# Choosing the time step in a split Dirac propagator

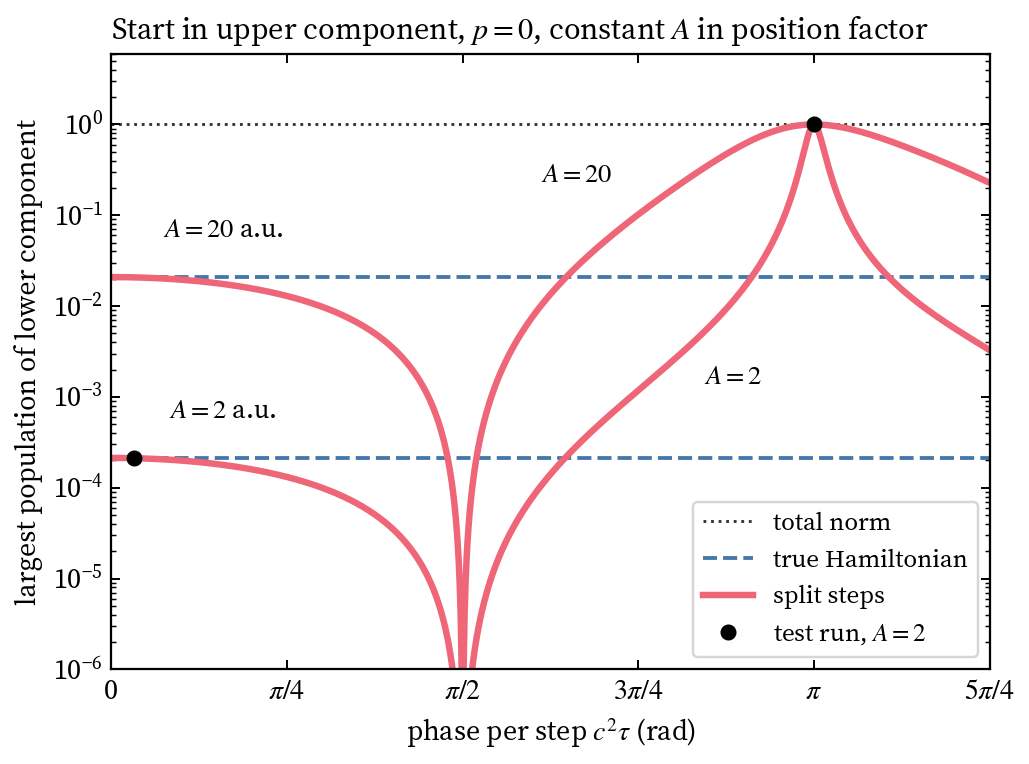

This is a free electron at momentum $p=0$ in one dimension, with a constant vector potential $A$. There is no force. In atomic units the Hamiltonian is $c^2\sigma_z + cA\sigma_x$, and we start in the upper component.

The algorithm splits each step $\tau$ into three: half a kick from $A$, the rest-energy rotation $e^{-ic^2\tau\sigma_z}$, then the other half kick. The horizontal axis is the phase of that rotation, $y=c^2\tau$. The height is the most population the lower component ever holds at the ends of steps.

Start at the left edge, where solid and dashed curves agree. Now follow either solid curve down to its dip. There the rotation equals $-i\sigma_z$, which reverses the sense of the second half kick. The two halves cancel, and the propagator behaves as if $A$ were absent.

Keep going right, up to where each solid curve crosses its own dashed line again. The population is correct there. Is the propagator?

For weak kicks, splitting replaces the coupling $cA$ by $cA\,y\cot y$. The crossing lies slightly to the right of midway between the ticks $\pi/2$ and $3\pi/4$. Midway, at $y=5\pi/8$, the factor is $1.963\times(-0.414)=-0.81$; a little further on it reaches $-1$. So the coupling has the right size and the wrong sign. Population depends on its square, so this check passes while the relative phase of the two components is wrong. Both values of $A$ cross at nearly the same place because the factor doesn't contain $A$.

Now the summit. At $y=\pi$ the rotation is just $-1$, so nothing separates one kick from the next and they add. For $A=2$ each kick has angle $cA\tau=2\pi/137=0.046$. The lower population after $n$ steps is $\sin^2(0.046\,n)$, so about 34 steps invert the spinor. Compare that summit with the lower dashed line, the most that the true Hamiltonian allows.

A weaker potential doesn't lower this peak. Look at what it does change: the width. Transfer stays large only while the distance of $y$ from $\pi$ is no more than about the kick angle, so a small $A$ makes a resonance that a coarse scan of time steps can miss.

The dotted line is the total norm, and the algorithm conserves it at every $\tau$ on this axis. It can't warn you about any of this.

You have two settings, then. One is $\tau$: keep the phase well to the left of the dip, then halve the step and compare whole states, phases included. The other is where you put $A$. Move this constant $A$ into the kinetic factor, as $p+A$, and there is nothing left to split: the step is exact for any $\tau$.